# Height of the conductivity plateau in a glass

## Model and result

Consider one acoustic branch of an isotropic oxide glass with dispersion $\omega=vk$, where $\omega$ is the angular frequency and $v$ the sound velocity. The spectrum is extended to infinite frequency. The energy mean free path $l$ obeys

$$\frac1{l(\omega)}=a\omega+b\omega^4,\qquad a=\frac{\pi C}{2v}. \tag{1}$$

The linear term describes relaxation of tunnelling systems with a constant internal friction $Q^{-1}=\pi C/2$. Here $C$ is the dimensionless tunnelling strength. With the convention $Q^{-1}=v/(\omega l)$, this friction gives the stated $a$. The quartic term describes Rayleigh scattering. Both $a$ and $b$ are independent of temperature, and the model contains no other scattering.

The two terms of (1) are equal at

$$\omega_*=\left(\frac ab\right)^{1/3},\qquad \theta=\frac{\hbar\omega_*}{k_BT}. \tag{2}$$

The result to be derived is that for $\theta\to0$, that is for $k_BT\gg\hbar\omega_*$, the branch contributes the temperature-independent conductivity

$$\boxed{\;\kappa_0=\frac{k_B}{6\pi^2v^2}\,\frac{2\pi}{3\sqrt3}\,a^{-1/3}b^{-2/3}\;} \tag{3}$$

Contributions of several branches add, each with its own $v$, $a$ and $b$.

## First derivation: a steady temperature gradient

**Boltzmann equation.** Let the temperature vary slowly along $z$, and let $\vartheta$ be the angle between the wavevector and $z$. The equilibrium occupation is $n_0=1/(e^x-1)$ with $x=\hbar\omega/k_BT$. In the relaxation-time approximation the deviation $\delta n$ decays at the rate $v/l$. To first order in the gradient, the steady state satisfies

$$v\cos\vartheta\,\frac{\partial n_0}{\partial T}\frac{dT}{dz}=-\frac{v}{l}\,\delta n
\quad\Rightarrow\quad
\delta n=-l\cos\vartheta\,\frac{\partial n_0}{\partial T}\frac{dT}{dz}.$$

The heat flux is the sum of $\hbar\omega\,v\cos\vartheta\,\delta n$ over the modes per unit volume. The average of $\cos^2\vartheta$ over directions is $1/3$, and the density of states of one branch is $g(\omega)=\omega^2/(2\pi^2v^3)$. Comparison with Fourier's law gives

$$\kappa(T)=\frac13\int_0^\infty g(\omega)\,\hbar\omega\frac{\partial n_0}{\partial T}\,v\,l(\omega)\,d\omega .$$

The heat capacity of one mode is

$$\hbar\omega\frac{\partial n_0}{\partial T}=k_BF(x),\qquad
F(x)=\frac{x^2e^x}{(e^x-1)^2}=\frac{(x/2)^2}{\sinh^2(x/2)} .$$

Since $\sinh y>y$ for $y>0$, it follows that $0<F<1$ for $x>0$. Also $F\to1$ as $x\to0$. Inserting (1) and setting $\omega=\omega_*u$ yields

$$\kappa(T)=\frac{k_B}{6\pi^2v^2}\,a^{-1/3}b^{-2/3}\,I(\theta),\qquad
I(\theta)=\int_0^\infty\frac{u\,F(\theta u)}{1+u^3}\,du, \tag{4}$$

because $\omega_*^2/a=a^{-1/3}b^{-2/3}$.

**The integral at $\theta=0$.** Here $F=1$. Partial fractions give

$$\frac{u}{1+u^3}=\frac13\left[\frac{u+1}{u^2-u+1}-\frac1{u+1}\right],$$

and an antiderivative is

$$G(u)=\frac16\ln\frac{u^2-u+1}{(u+1)^2}+\frac1{\sqrt3}\arctan\frac{2u-1}{\sqrt3}.$$

The logarithm vanishes at both ends of the range. The arctangent runs from $-\pi/6$ to $\pi/2$. Hence

$$I(0)=\frac1{\sqrt3}\left(\frac\pi2+\frac\pi6\right)=\frac{2\pi}{3\sqrt3}, \tag{5}$$

and (4) becomes (3).

**The approach to the limit.** Since $F<1$, the difference $I(0)-I(\theta)$ is positive. The inequality $u/(1+u^3)<u^{-2}$ bounds it from above:

$$I(0)-I(\theta)<\int_0^\infty\frac{1-F(\theta u)}{u^2}\,du
=\theta\int_0^\infty\left[\frac1{y^2}-\frac{e^y}{(e^y-1)^2}\right]dy .$$

The last integrand is the derivative of $1/(e^y-1)-1/y$. This function tends to $-1/2$ at $y\to0$ and to $0$ at $y\to\infty$, so the integral equals $1/2$. Therefore

$$1-\frac{3\sqrt3}{4\pi}\,\theta<\frac{\kappa(T)}{\kappa_0}<1. \tag{6}$$

The conductivity tends to $\kappa_0$ as $\theta\to0$, which completes the first derivation.

## Second derivation: equilibrium fluctuations

**Green–Kubo formula.** Now there is no temperature gradient. For a sample of volume $V$ in equilibrium, the conductivity follows from the fluctuating total heat current $J_z$:

$$\kappa=\frac1{Vk_BT^2}\int_0^\infty\langle J_z(t)J_z(0)\rangle\,dt,\qquad
J_z=\sum_{\mathbf k}v\cos\vartheta_{\mathbf k}\,\delta E_{\mathbf k}.$$

Here $\delta E_{\mathbf k}$ is the deviation of the energy of mode $\mathbf k$ from its mean. Different modes fluctuate independently, and a fluctuation decays on average as $e^{-vt/l}$.

The occupation $n$ of a mode has probability proportional to $e^{-nx}$. Its variance is $n_0(n_0+1)=e^x/(e^x-1)^2$, so

$$\langle\delta E_{\mathbf k}^2\rangle=(\hbar\omega)^2n_0(n_0+1)=(k_BT)^2F(x).$$

Replacing the mode sum by an integral and averaging over directions gives

$$\langle J_z(t)J_z(0)\rangle=\frac{Vv^2}{3}\int_0^\infty\frac{\omega^2}{2\pi^2v^3}\,(k_BT)^2F(x)\,e^{-vt(a\omega+b\omega^4)}\,d\omega .$$

Consequently,

$$\kappa(T)=\frac{k_B}{6\pi^2v}\int_0^\infty\!dt\int_0^\infty\!d\omega\;\omega^2F\!\left(\frac{\hbar\omega}{k_BT}\right)e^{-vt(a\omega+b\omega^4)}. \tag{7}$$

**Classical limit.** At fixed $\omega$, $F\to1$ when $k_BT/\hbar\omega\to\infty$. The integrand of (7) is bounded by its value with $F=1$. The calculation below shows that this bound has a finite integral. By dominated convergence, the limit may therefore be taken under the integral, which sets $F=1$. Each mode then has the energy variance $(k_BT)^2$ of a classical oscillator. The factor $T^2$ cancels the one in the Green–Kubo formula, and this cancellation makes the limiting conductivity independent of temperature.

**Exchange of the integrations.** With $F=1$ the integrand is nonnegative, so Tonelli's theorem permits either order of integration. At fixed $\omega$, replace the time by $s=\omega vt$, so that $dt=ds/(v\omega)$. The exponent separates:

$$vt(a\omega+b\omega^4)=as+bs\,\omega^3 .$$

The limiting conductivity becomes

$$\kappa_0=\frac{k_B}{6\pi^2v^2}\int_0^\infty ds\,e^{-as}\int_0^\infty d\omega\,\omega\,e^{-bs\omega^3}.$$

In the inner integral set $p=bs\,\omega^3$:

$$\int_0^\infty\omega\,e^{-bs\omega^3}d\omega
=\frac{(bs)^{-2/3}}3\int_0^\infty p^{-1/3}e^{-p}\,dp
=\frac{\Gamma(2/3)}3\,(bs)^{-2/3}.$$

The remaining integral is

$$\int_0^\infty s^{-2/3}e^{-as}\,ds=\Gamma(1/3)\,a^{-1/3}.$$

Euler's reflection formula, $\Gamma(z)\Gamma(1-z)=\pi/\sin\pi z$ for $0<z<1$, gives

$$\frac{\Gamma(1/3)\Gamma(2/3)}3=\frac{\pi}{3\sin(\pi/3)}=\frac{2\pi}{3\sqrt3}.$$

The double integral is finite, as the classical limit required, and its value reproduces (3).

## Which phonons carry the heat

In the limit $\theta\to0$ the heat is distributed over $u=\omega/\omega_*$ in proportion to $u/(1+u^3)$. The derivative of this weight vanishes where $1-2u^3=0$, so the maximum lies at $\omega=2^{-1/3}\omega_*$. Solving $G(u)-G(0)=I(0)/2$ shows that half the heat is carried below 1.56 $\omega_*$.

The carriers are sub-thermal in the following sense. By $F<1$ and $u/(1+u^3)<u^{-2}$, phonons above $\lambda k_BT/\hbar$ contribute less than $\theta/\lambda$ to $I(\theta)$, for any fixed $\lambda>0$. Their share of the heat is less than $\theta/[\lambda I(\theta)]$, which vanishes as $\theta\to0$.

At $\omega_*$ the two scattering terms are equal, so $l=1/(2a\omega_*)$ and

$$k\,l=\frac{\omega_*}{v}\,\frac1{2a\omega_*}=\frac1{\pi C}. \tag{8}$$

The condition $kl\gg1$ for a propagating wave at $\omega_*$ thus amounts to $\pi C\ll1$, whatever the value of $b$.

Inserting $a=\pi C/(2v)$ into (3) gives the dependence on the tunnelling strength:

$$\kappa_0=\frac{k_B}{9\sqrt3\,\pi}\left(\frac2{\pi C}\right)^{1/3}v^{-5/3}b^{-2/3}. \tag{9}$$

At fixed $v$ and $b$, an eightfold increase of $C$ halves the plateau.

## A model oxide glass at 10 K

Take one branch with the assumed parameters $v=$ 4000 m/s, $C=$ 3 × 10⁻⁴ and $b=$ 10⁻⁴² s⁴/m. The numbers below belong to this model.

| Quantity | Value |
|---|---|
| $a$ | 1.18 × 10⁻⁷ s/m |
| $\omega_*$ | 4.90 × 10¹¹ rad/s |
| $\theta$ at 10 K | 0.374 |
| $kl$ at $\omega_*$ | 1060 |
| $\kappa_0$ of the branch, from (3) | 0.0359 W/(m K) |
| $\kappa(T)$ of the branch, from (4) | 0.0308 W/(m K) |
| $\kappa(T)/\kappa_0$ | 0.857 |
| lower bound on this ratio, from (6) | 0.845 |

The ratio lies between the bounds of (6). The same inequality guarantees a deficit below 10 % of $\kappa_0$ at every temperature above

$$T_p=\frac{3\sqrt3}{4\pi p}\,\frac{\hbar\omega_*}{k_B},$$

where $p$ is the permitted fractional deficit. For this model $T_p$ is 15.5 K.

The full conductivity (4) is compared with the plateau $\kappa_0$ and the lower bound of (6), all divided by $\kappa_0$ and plotted against temperature at fixed $v=$ 4000 m/s, $C=$ 3 × 10⁻⁴ and $b=$ 10⁻⁴² s⁴/m. The full result rises towards the plateau from below, and the bound closes in on it as the temperature increases. At $T_p$, where the bound permits a deficit of 10 %, the full result lies slightly above the bound.

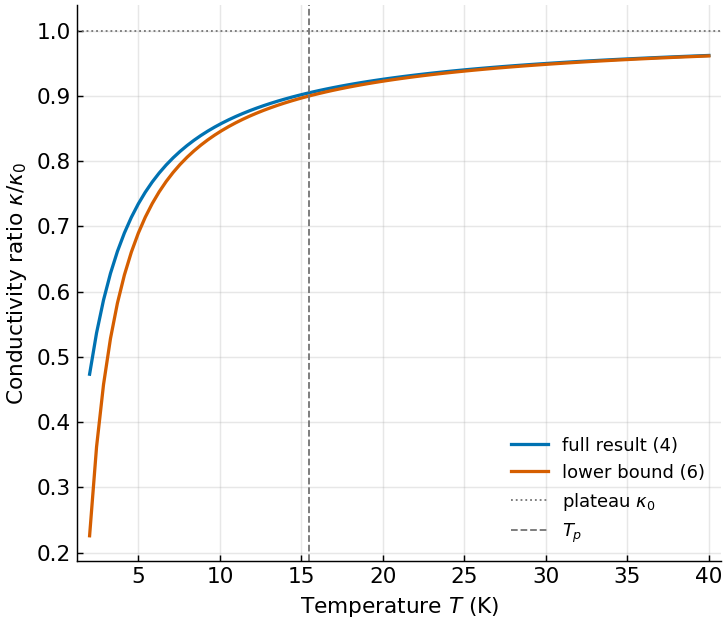

## What each route assumes

**Both routes** assume the scattering law (1) with constant $a$ and $b$, linear isotropic dispersion, propagating phonons and independent branches. They also use a spectrum without an upper cutoff. A cutoff at $\omega_c$ would remove less than $\omega_*/\omega_c$ from $I(\theta)$, by the inequality $u/(1+u^3)<u^{-2}$.

**The first route** assumes a weak, steady temperature gradient, a local equilibrium distribution and a linearised Boltzmann equation. Its collision term is a single relaxation rate $v/l$ for each frequency. The mode heat capacity supplies the thermal factor $F$. Elementary integration gives the height, and (6) controls the approach to it.

**The second route** assumes linear response in the Green–Kubo form and a large sample in equilibrium. Mode energies fluctuate independently, and their correlations decay exponentially at the rate $v/l$. The energy variance supplies the thermal factor $F$. Dominated convergence gives the classical limit, and gamma functions give the height.

The routes share the scattering law and the density of states. They differ in the physical situation considered, in the treatment of the limit and in the evaluation of the integral.